\section{Finite kink size and the stress lowering of the double-kink barrier}

A dislocation that relaxes a strained layer advances from one Peierls valley to the next by forming two opposite kinks and driving them apart. The square-root law for the barrier of this step treats each kink as a point. We locate that assumption, derive the first correction for kinks of finite width and height, and evaluate it for a model of a weakly metastable Si$_{0.9}$Ge$_{0.1}$ layer.

\subsection*{The barrier for point kinks}

Take an undissociated dislocation, described as a line in an unbounded, isotropic, linearly elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$. It runs along $z$ and glides in the $(z,y)$ plane, in which its Burgers vector has the components $(b\cos\beta,\,b\sin\beta)$. Between the two kinks the line is displaced from the valley $y=0$ to the valley $y=a$. The distance $x$ between the kink midpoints is treated as continuous, and the kinks keep their shapes as $x$ changes. The excess shear stress $\tau>0$ is the resolved misfit stress less the back stress of the misfit segment that the moving dislocation lays down; it is taken as uniform over the pair.

The pair sweeps the area $ax$, so its energy relative to the straight line is
\begin{equation}
W(x)=2E_k+U(x)-Fx,\qquad F=\tau b a,
\label{eq:dk-W}
\end{equation}
where $2E_k$ is the sum of the energies of the two isolated kinks and $U$ is their interaction. With the attraction $U=-C/x$, the condition $dW/dx=C/x^2-F=0$ locates the maximum of $W$, which is the saddle for nucleation. The saddle separation and the barrier are
\begin{equation}
x_0=\sqrt{\frac{C}{\tau b a}},\qquad W_0^*=2E_k-2\sqrt{C\tau b a}.
\label{eq:dk-point}
\end{equation}
The attraction and the work of the stress each supply half of the lowering.

\subsection*{Where the assumption enters}

The size of the kinks enters through $U$. For a line whose Burgers vector lies in its plane, Blin's formula for the elastic energy reads
\begin{equation}
\begin{split}
E&=\frac{\mu}{8\pi}\oint\!\!\oint\frac{1}{R}\left[(\mathbf b\cdot d\mathbf l_1)(\mathbf b\cdot d\mathbf l_2)+\frac{(\mathbf b\times d\mathbf l_1)\cdot(\mathbf b\times d\mathbf l_2)}{1-\nu}\right]\\
&=\frac{\mu b^2}{8\pi}\oint\!\!\oint\frac{A\,dz_1dz_2+B\,(dz_1dy_2+dy_1dz_2)+D\,dy_1dy_2}{R}.
\end{split}
\label{eq:dk-blin}
\end{equation}
Here $R=\sqrt{Z^2+Y^2}$ with $Z=z_2-z_1$ and $Y=y_2-y_1$, and
\begin{equation}
A=\cos^2\beta+\frac{\sin^2\beta}{1-\nu},\qquad
B=-\frac{\nu\sin\beta\cos\beta}{1-\nu},\qquad
D=\sin^2\beta+\frac{\cos^2\beta}{1-\nu}.
\end{equation}
The divergence at small $R$ is cut off at the core, and the core contribution is counted in $E_k$.

The kinked line is the sum of a straight line at $y=a$ and two loops of the same sense, each bounding a semi-infinite strip $0<y<a$ that extends outward from one kink. The straight line together with one loop is an isolated kink, whose energy does not depend on its position. Since Eq.~\eqref{eq:dk-blin} is bilinear in the line elements, $U$ is the cross term between the two loops, which occurs twice. Stokes' theorem, applied to each loop, turns it into an integral over the left strip (1) and the right strip (2):
\begin{equation}
U=-\frac{\mu b^2}{4\pi}\int dS_1\int dS_2\,
\left(A\,\partial_Y^2-2B\,\partial_Y\partial_Z+D\,\partial_Z^2\right)\frac1R .
\end{equation}
The two integrations along the strips give the function $G$ that vanishes as $Z\to\infty$ and whose second derivative with respect to $Z$ is the integrand:
\begin{equation}
U=-\frac{\mu b^2}{4\pi}\int_0^a\!dy_1\int_0^a\!dy_2\;G(Z,Y),\qquad
G=\frac DR-\frac{AZ+2BY}{R\,(R+Z)}.
\label{eq:dk-G}
\end{equation}
Now $Z>0$ is the distance along $z$ from the left kink at height $y_1$ to the right kink at height $y_2$.

The point-kink assumption is the replacement of $(Z,Y)$ by $(x,0)$ throughout this integral. Then $G=(2D-A)/2x$, and $U=-C/x$ with
\begin{equation}
C=\frac{\mu b^2a^2}{8\pi}(2D-A)
=\frac{\mu b^2a^2}{8\pi}\,\frac{(1+\nu)\cos^2\beta+(1-2\nu)\sin^2\beta}{1-\nu}.
\label{eq:dk-C}
\end{equation}

\subsection*{The first correction}

Let each kink be a straight ramp of width $w$ along $z$, the two being mirror images. The swept area is still $ax$, so the work term in Eq.~\eqref{eq:dk-W} is unchanged. With $\eta_i=y_i/a-1/2$, which runs from $-1/2$ to $1/2$,
\begin{equation}
Z=x+\xi,\qquad \xi=-w(\eta_1+\eta_2),\qquad Y=a(\eta_2-\eta_1).
\end{equation}
We suppose that the kink size $d=\max(w,a)$ is small compared with $x$ and expand, first in $Y$:
\begin{equation}
G=\frac{2D-A}{2Z}-\frac{BY}{Z^2}-\frac{(4D-3A)\,Y^2}{8Z^3}+\dots
\end{equation}
In the leading term we then put $1/Z=1/x-\xi/x^2+\xi^2/x^3-\dots$

The integral in Eq.~\eqref{eq:dk-G} is $a^2$ times an average over $\eta_1$ and $\eta_2$. Exchanging $\eta_1$ and $\eta_2$ reverses $Y$ at fixed $\xi$, so the terms odd in $Y$, which include all those containing $B$, average to zero. The map $(\eta_1,\eta_2)\to(-\eta_2,-\eta_1)$ reverses $\xi$ at fixed $Y$ and removes the terms odd in $\xi$. From $\langle\eta_i^2\rangle=1/12$ follow $\langle\xi^2\rangle=w^2/6$ and $\langle Y^2\rangle=a^2/6$, and therefore
\begin{equation}
U=-\frac Cx\left[1+\frac{\lambda}{x^2}+O\!\left(\frac{d^4}{x^4}\right)\right],\qquad
\lambda=\frac{w^2-\kappa a^2}{6},\qquad
\kappa=\frac{4D-3A}{4(2D-A)}.
\label{eq:dk-U}
\end{equation}
The width strengthens the attraction, because $1/Z$ is convex: the nearer parts of the kinks gain more than the farther parts lose. For $\kappa>0$ the height weakens it, and the two effects cancel in this order at $w=\sqrt\kappa\,a$.

To find the new saddle, put $s=x/x_0$ and $\epsilon=\lambda/x_0^2$. Equations~\eqref{eq:dk-W} and \eqref{eq:dk-U} give
\begin{equation}
W=2E_k-\sqrt{CF}\left(s+\frac1s+\frac{\epsilon}{s^3}\right),
\end{equation}
which is stationary where $s^4-s^2-3\epsilon=0$. The root that tends to unity as $\epsilon\to0$ is $s=1+3\epsilon/2+O(\epsilon^2)$. Since $s+1/s$ is stationary at $s=1$, this displacement affects the energy in second order, and the first-order change of the barrier is the new term evaluated at $s=1$. Thus
\begin{equation}
x^*=x_0\left(1+\tfrac32\epsilon\right),\qquad
W^*=2E_k-2\sqrt{C\tau b a}-\frac{\lambda\,(\tau b a)^{3/2}}{\sqrt C},
\label{eq:dk-result}
\end{equation}
with a remainder in $W^*$ of order $\sqrt{CF}\,(d/x_0)^4$.

The square-root lowering is followed by a term in $\tau^{3/2}$, which we call $\delta W=W^*-W_0^*$. It changes the lowering by the fraction
\begin{equation}
\frac{\epsilon}{2}=\frac{\lambda\,\tau b a}{2C}.
\end{equation}
This fraction is proportional to the stress, because a higher stress brings the kinks closer together at the saddle. The activation volume $-dW^*/d\tau=ba\,x^*$ changes by $3\epsilon/2$, three times as much. The premise $d\ll x_0$ restricts these results to $\tau\ll\tau_d=C/(ba\,d^2)$.

\subsection*{Size of the correction in a weakly metastable layer}

We represent the Si$_{0.9}$Ge$_{0.1}$ layer by a model medium under the excess stress $\tau=20$~MPa. Its assumed parameters are $\mu=60$~GPa, $\nu=0.25$, $b=0.38$~nm, $a=\sqrt3\,b/2=0.329$~nm, $\beta=\pi/3$ and $w=1$~nm, and the assumed temperature is $T=800$~K. The numbers that follow belong to this model. The kink energy is not needed, since it cancels from the lowering and from its correction.

Equation~\eqref{eq:dk-C} gives $C=0.214$~eV\,nm, and the driving force is $F=15.6$~meV/nm. For point kinks the saddle lies at $x_0=3.70$~nm and the barrier is lowered by $115$~meV. The limiting stress is $\tau_d=274$~MPa, more than ten times $\tau$.

With $\kappa=0.159$ we have $\lambda=0.164$~nm$^2$ and $\epsilon=0.0120$. The saddle moves outward to $x^*=3.77$~nm, which raises the activation volume by $1.8$\%. The barrier falls by a further $0.691$~meV, or $0.60$\% of the square-root lowering.

The table compares this case with an abrupt kink and with a wider one, whose width is also assumed. Its last column is $W(x^*)-W_0^*$, with $U$ obtained by numerical integration of the unexpanded Eq.~\eqref{eq:dk-G}.

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ (nm) & $\epsilon/2$ (\%) & $\delta W$, first order (meV) & $\delta W$, unexpanded (meV)\\
\hline
$0$ & $-0.0105$ & $0.0121$ & $0.0121$\\
$1$ & $0.599$ & $-0.691$ & $-0.693$\\
$2$ & $2.43$ & $-2.80$ & $-2.82$\\
\hline
\end{tabular}
\end{center}

In each row Eq.~\eqref{eq:dk-result} reproduces the unexpanded shift to within 2\%. The correction changes sign at $w=0.131$~nm: narrower kinks have a higher barrier than point kinks of the same $E_k$, and wider kinks a lower one.

Equation~\eqref{eq:dk-result} makes the shift $\delta W$ linear in $w^2$ and proportional to $\tau^{3/2}$. The figure shows it against the kink width at $\tau=20$, $10$ and $5$~MPa, with the other parameters of the model held fixed; the points are the unexpanded values of the table and lie on the curve for $20$~MPa. All three parabolas pass through zero at the same width $w=\sqrt\kappa\,a$, and beyond it they fall more steeply the higher the stress.

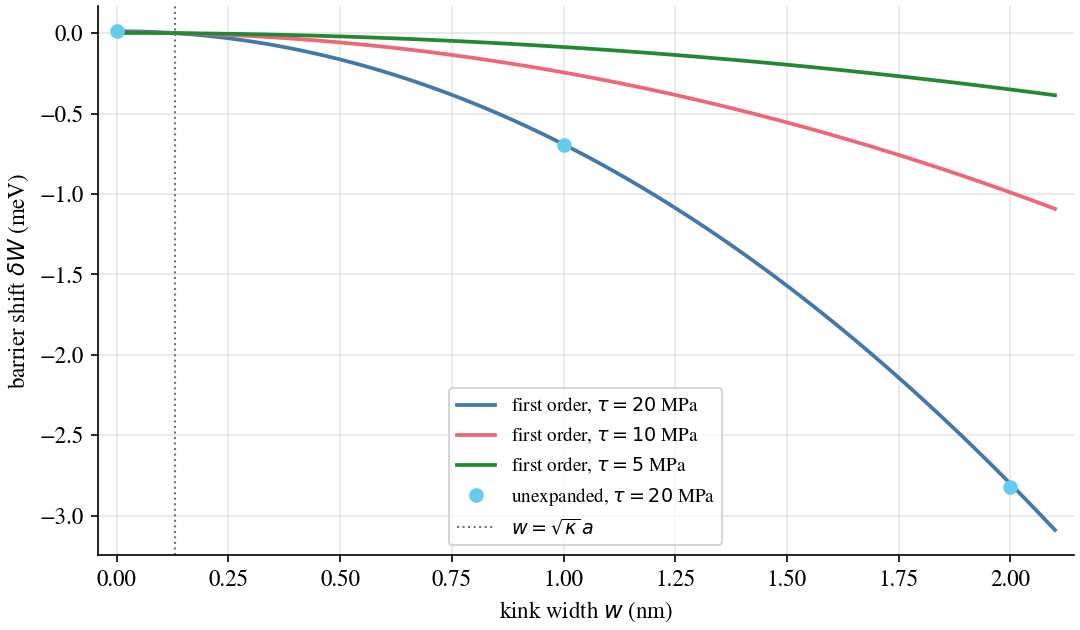

The weight of these energies in the Boltzmann factor $\exp(-W^*/k_BT)$ is set by $k_BT=68.9$~meV. The square-root lowering multiplies that factor by $5.3$, and the finite size of the kinks adds $1.0$\% for $w=1$~nm and $4.1$\% for $w=2$~nm. Because $\delta W$ is linear in $w^2$, the first and last rows of the table bound it for all widths between them. At $20$~MPa, and for any kink width up to $2$~nm, the first correction to the point-kink barrier of the model is smaller than a twentieth of $k_BT$.